# Activation energy against gate overdrive in a thick-film transistor

This guide treats an n-channel oxide-semiconductor thin-film transistor as a model system. Cover each solution until you have tried the problem, and answer each "Predict" before reading on.

**Conventions.** The elementary charge is $q>0$, and $x$ runs from the gate insulator ($x=0$) into the film. The conduction-band edge is $E_c(x)$, the Fermi level is $E_F$, and $\Delta(x)=E_c(x)-E_F$. The tail has width $E_t=kT_t$, an energy. We write $\beta=1/(kT)$ and $r=T_t/T=\beta E_t$. The overdrive is $V=V_G-V_{FB}>0$, where $V_{FB}$ is the flat-band voltage. Inside logarithms, voltages are divided by 1 V.

**Premises.**

- The charge in the film is electron charge in an exponential tail, and $T<T_t$.
- Free electrons carry the current. They follow Boltzmann statistics and add nothing to the space charge.
- The film is semi-infinite, and both field and electron density vanish deep inside it.
- The insulator, of capacitance $C_i$ per area, takes up the whole overdrive.
- The band mobility $\mu_0$, the effective band density $N_c$, the permittivities, $E_t$ and $V_{FB}$ depend on neither temperature nor gate voltage.
- The drain voltage $V_D$ is small, so the current is taken to first order in it.

## Problem 1. How many electrons sit in the tail?

The tail has the density of states

$$g(E)=\frac{N_t}{E_t}\,e^{(E-E_c)/E_t},$$

and this law is used at all energies. Here $N_t$ is the number of tail states per volume below $E_c$. Find the trapped density $n_t$ as a function of $\Delta$, and compare it with the free density $n_f$.

**Predict.** When $E_F$ moves towards the band, does $n_t$ grow with the thermal energy $kT$ or with the tail width $E_t$ in the exponent?

### Solution

Multiply $g$ by the Fermi function and set $y=(E-E_F)/(kT)$:

$$n_t=N_t\,e^{-\Delta/E_t}\,\frac1r\int_{-\infty}^{\infty}\frac{e^{y/r}}{1+e^{y}}\,dy .$$

The integral converges because $r>1$, and it equals $\pi/\sin(\pi/r)$. Hence

$$n_t=N_t\,\theta(r)\,e^{-\Delta/E_t},\qquad \theta(r)=\frac{\pi/r}{\sin(\pi/r)} .$$

The tail width sets the exponent. The free density has the thermal energy instead:

$$n_f=N_c\,e^{-\beta\Delta}.$$

Eliminate $\Delta$ by raising $e^{-\Delta/E_t}$ to the power $r$:

$$n_f=N_c\left(\frac{n_t}{N_t\theta}\right)^{r}.$$

Since $r>1$, a given relative rise in trapped density produces a larger relative rise in free density.

## Problem 2. What does the gate do to the interface?

Find the trapped density $n_s=n_t(0)$ at the interface as a function of $V$.

**Predict.** The total charge per area is proportional to $V$. Will $n_s$ also be proportional to $V$? Consider what happens to the depth of the charge layer.

### Solution

Let $F$ be the field along $+x$ and $\epsilon_s$ the permittivity of the film. The band edge and the field obey

$$\frac{d\Delta}{dx}=qF,\qquad \frac{dF}{dx}=-\frac{q\,n_t}{\epsilon_s}.$$

Problem 1 gives $dn_t/dx=-(n_t/E_t)\,qF$. Multiply the second equation by $F$ and replace $q n_tF$ by $-E_t\,dn_t/dx$:

$$\frac{d}{dx}\left(\frac{F^2}{2}\right)=\frac{E_t}{\epsilon_s}\frac{dn_t}{dx}.$$

Both $F$ and $n_t$ vanish deep in the film, so the integration constant is zero:

$$F^2=\frac{2E_t\,n_t}{\epsilon_s}.$$

**Predict.** Which boundary condition now brings in the gate?

Gauss's law at the interface gives $\epsilon_sF(0)=C_iV$. Therefore

$$n_s=\frac{(C_iV)^2}{2\epsilon_sE_t}.$$

The interface density grows as the square of the overdrive. Doubling $V$ doubles the charge and, as Problem 3 shows, halves the depth over which it is spread.

Insert this into $\Delta_s=\Delta(0)=E_t\ln(N_t\theta/n_s)$. At fixed temperature,

$$\frac{d\Delta_s}{d\ln V}=-2E_t .$$

This is the shift of the band edge at one point. The current collects electrons from all depths, so the next step is to add them up.

## Problem 3. How many free electrons are there per area?

Find the depth profile $n_t(x)$ and the free sheet density $N_f=\int_0^\infty n_f\,dx$.

**Predict.** The free electrons crowd towards the interface more strongly than the trapped ones. Which relation from Problem 1 says so?

### Solution

Put the field from Problem 2 into $dn_t/dx=-(n_t/E_t)\,qF$:

$$\frac{dn_t}{dx}=-q\sqrt{\frac{2}{\epsilon_sE_t}}\;n_t^{3/2}
\quad\Longrightarrow\quad
\frac{d}{dx}\,n_t^{-1/2}=\frac{q}{\sqrt{2\epsilon_sE_t}} .$$

The right-hand side is constant, so

$$n_t(x)=\frac{n_s}{(1+x/\ell)^2},\qquad
\ell=\frac1q\sqrt{\frac{2\epsilon_sE_t}{n_s}}=\frac{2\epsilon_sE_t}{q\,C_iV}.$$

As a check, $q\int_0^\infty n_t\,dx=q\,n_s\ell=C_iV$, which is the full gate-induced charge.

The relation $n_f\propto n_t^{\,r}$ turns the inverse square into the steeper law $n_f\propto(1+x/\ell)^{-2r}$. Its integral is

$$N_f=N_c\left(\frac{n_s}{N_t\theta}\right)^{r}\int_0^\infty\frac{dx}{(1+x/\ell)^{2r}}
=N_c\left(\frac{n_s}{N_t\theta}\right)^{r}\frac{\ell}{2r-1}.$$

**Predict.** With $n_s\propto V^2$ and $\ell\propto V^{-1}$, what power of $V$ results?

The first factor supplies $V^{2r}$ and the depth supplies $V^{-1}$:

$$N_f\propto V^{\,2r-1}=V^{\,2T_t/T-1}.$$

## Problem 4. From current to activation energy

The channel has width $W$ and length $L$. Define the activation energy at fixed gate and drain voltage as

$$E_a=-\frac{\partial\ln I_D}{\partial\beta}.$$

Find its dependence on $V$.

**Predict.** The exponent $2T_t/T-1$ has two terms. Which one survives differentiation with respect to $\beta$?

### Solution

To first order in $V_D$ the channel is uniform along its length, and

$$I_D=\frac WL\,q\,\mu_0N_fV_D .$$

Collect the terms of $\ln I_D$ that contain $V$:

$$\ln I_D=(2\beta E_t-1)\ln V+B(\beta).$$

The function $B$ holds everything that is independent of the gate voltage, including $\theta$ and the factor $1/(2r-1)$. Differentiation gives

$$E_a=-2E_t\ln V-\frac{dB}{d\beta},$$

and therefore

$$\boxed{\frac{dE_a}{d\ln(V_G-V_{FB})}=-2kT_t}$$

The term $-1$ in the exponent came from the shrinking depth $\ell$. It carries no temperature, so it drops out of the activation energy.

**Predict.** Is $E_a$ then equal to the interface distance $\Delta_s$, which has the same slope?

Differentiate the complete $N_f$, using $\partial/\partial\beta=E_t\,\partial/\partial r$:

$$E_a=\Delta_s+E_t\left[\frac{\pi}{r}\cot\frac{\pi}{r}-1+\frac{2}{2r-1}\right].$$

The bracket depends on temperature but not on gate voltage. Thus $E_a$ and $\Delta_s$ run parallel when plotted against $\ln V$, with an offset set by $r$.

The same reasoning relaxes one premise. If $\mu_0$ or $N_c$ varied with temperature alone, $E_a$ would gain the term $-d\ln(\mu_0N_c)/d\beta$. This term has no gate dependence, so the slope would stay at $-2kT_t$.

## Problem 5. Where does the factor 2 come from?

Replace the thick film by one of thickness $d$ in which the trapped density is uniform. Keep the other premises on charge, transport and temperature. Find the new slope.

**Predict.** The charge layer can no longer shrink as $V$ rises. Will the slope become steeper or flatter?

### Solution

Uniform charge means $n_t=C_iV/(qd)$, which is linear in $V$. The free sheet density becomes

$$N_f=d\,N_c\left(\frac{C_iV}{q\,d\,N_t\theta}\right)^{r}\propto V^{\,T_t/T}.$$

The gate-dependent part of $\ln I_D$ is now $\beta E_t\ln V$, so

$$\frac{dE_a}{d\ln V}=-kT_t .$$

The slope is half as steep. The factor 2 in the thick film thus comes from $n_s\propto V^2$, that is, from a charge layer that contracts as it fills. Reading a tail width from a measured slope requires knowing which of the two charge distributions applies.

## Problem 6. How should the plot be read?

A plot of $E_a$ for a thick film is to yield $kT_t$. Decide what belongs on the horizontal axis, how the slope converts to the tail width, and whether two temperatures suffice to obtain it.

**Predict.** If someone plots against $\ln V_G$ although $V_{FB}$ is positive, will the tail seem too wide or too narrow?

### Solution

*Axis and conversion.* The horizontal axis is $\ln(V_G-V_{FB})$. The tail width is half the magnitude of the slope:

$$kT_t=-\frac12\,\frac{dE_a}{d\ln(V_G-V_{FB})}.$$

With a base-10 logarithm the slope is $-2kT_t\ln 10$ per decade, and the divisor becomes $2\ln 10$.

*Wrong axis.* For $V_G>V_{FB}>0$ the chain rule gives

$$\frac{dE_a}{d\ln V_G}=-2kT_t\,\frac{V_G}{V_G-V_{FB}} .$$

The last factor exceeds 1, so the tail seems too wide. The plot is also curved, because the factor changes with $V_G$.

*Two temperatures.* Let $\beta_a$ and $\beta_b$ belong to two temperatures below $T_t$. The Arrhenius secant is

$$\bar E_a=-\frac{\ln I_D(\beta_a)-\ln I_D(\beta_b)}{\beta_a-\beta_b}
=-2E_t\ln V-\frac{B(\beta_a)-B(\beta_b)}{\beta_a-\beta_b}.$$

Its last term is independent of $V$. Two temperatures therefore suffice for the slope, even though $B$ is not linear in $\beta$.

## Problem 7. An oxide transistor driven over a wide range

The model transistor has a tail width $kT_t=$ 40 meV and is driven from $V=$ 10 V to 60 V of overdrive at 300 K. Find the change in activation energy, the slope per decade and the two end values. Then test the premises at these conditions.

The end values need further parameters, all assumed:

| Assumed parameter | Value |
|---|---|
| Gate-insulator thickness | 400 nm |
| Relative permittivity of the insulator | 3.9 |
| Relative permittivity of the film | 10 |
| Film thickness | 200 nm |
| Tail density $N_t$ | 10²⁰ cm⁻³ |
| Effective band density $N_c$ | 5 × 10¹⁸ cm⁻³ |

**Predict.** Which of the requested results need none of the parameters in this table?

### Solution

*Change and slope.* Integrate the boxed result between the two overdrives:

$$E_a(V_2)-E_a(V_1)=-2kT_t\ln\frac{V_2}{V_1}.$$

This equals −143 meV. The slope is −80 meV per unit of natural logarithm, or −184 meV per decade. These results need the tail width and the voltages, but no parameter from the table.

*End values.* Here $r=$ 1.55. The formulas of Problems 2 to 4 give:

| $V$ (V) | $n_s$ (cm⁻³) | $\ell$ (nm) | $\Delta_s$ (meV) | $E_a$ (meV) |
|---|---|---|---|---|
| 10 | 6.57 × 10¹⁷ | 8.21 | 234 | 192 |
| 60 | 2.36 × 10¹⁹ | 1.37 | 90.4 | 48.4 |

The offset $E_a-\Delta_s$ is −42.0 meV in both rows. Half the magnitude of the slope between the rows returns 40 meV, the tail width that was put in.

The activation energy $E_a$ and the interface distance $\Delta_s$ are plotted against the overdrive on a logarithmic axis, for $kT_t=$ 40 meV, 300 K and the parameters in the table of assumed values. Both fall along straight lines of equal slope, with $E_a$ below $\Delta_s$ by the same amount at every overdrive.

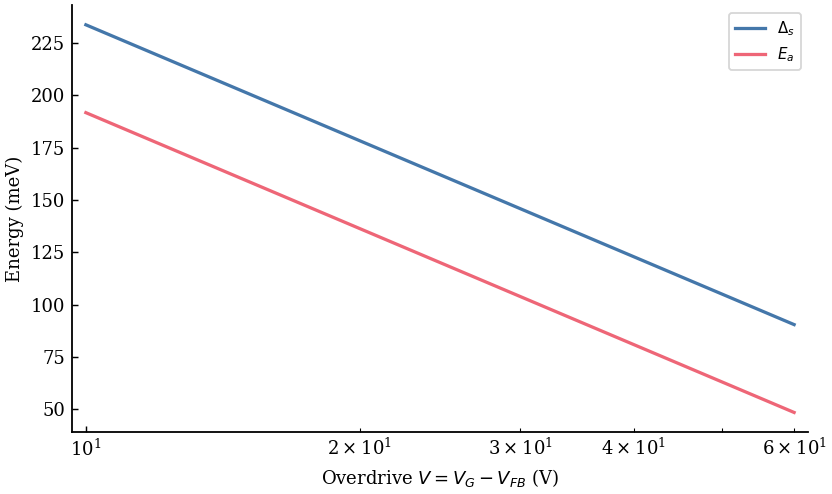

**Predict.** At which end of the drive range, and at which depth, is the neglect of free charge under most strain?

*Free charge.* The ratio $n_f/n_t\propto e^{-\Delta(\beta-1/E_t)}$ is largest where $\Delta$ is smallest. That place is the interface at the highest overdrive. The ratio there is 0.00641, below one hundredth, so tail charge dominates throughout the range.

*Boltzmann statistics.* At the same place $\Delta_s/(kT)=$ 3.50. It exceeds 3, and $\Delta/(kT)$ is larger at every greater depth and lower overdrive.

*Thick film.* The semi-infinite profile places the fraction $1/(1+d/\ell)$ of the trapped charge beyond depth $d$. The fraction is largest at the lowest overdrive, where $\ell$ is longest. For the assumed film thickness it is 0.0394, below one twentieth.

*Insulator voltage.* Over the whole sweep the interface band edge moves by $2kT_t\ln(V_2/V_1)$, which corresponds to 0.143 V. This is less than one hundredth of the 50 V change in gate voltage.

*Reading the axis.* Suppose the flat-band voltage is an assumed 5 V. The gate voltages at the ends are then 15 V and 65 V. Half the slope of the straight line through the two end points, plotted against $\ln V_G$, would give an apparent tail width of 48.9 meV. Plotting against $\ln(V_G-V_{FB})$ restores 40 meV.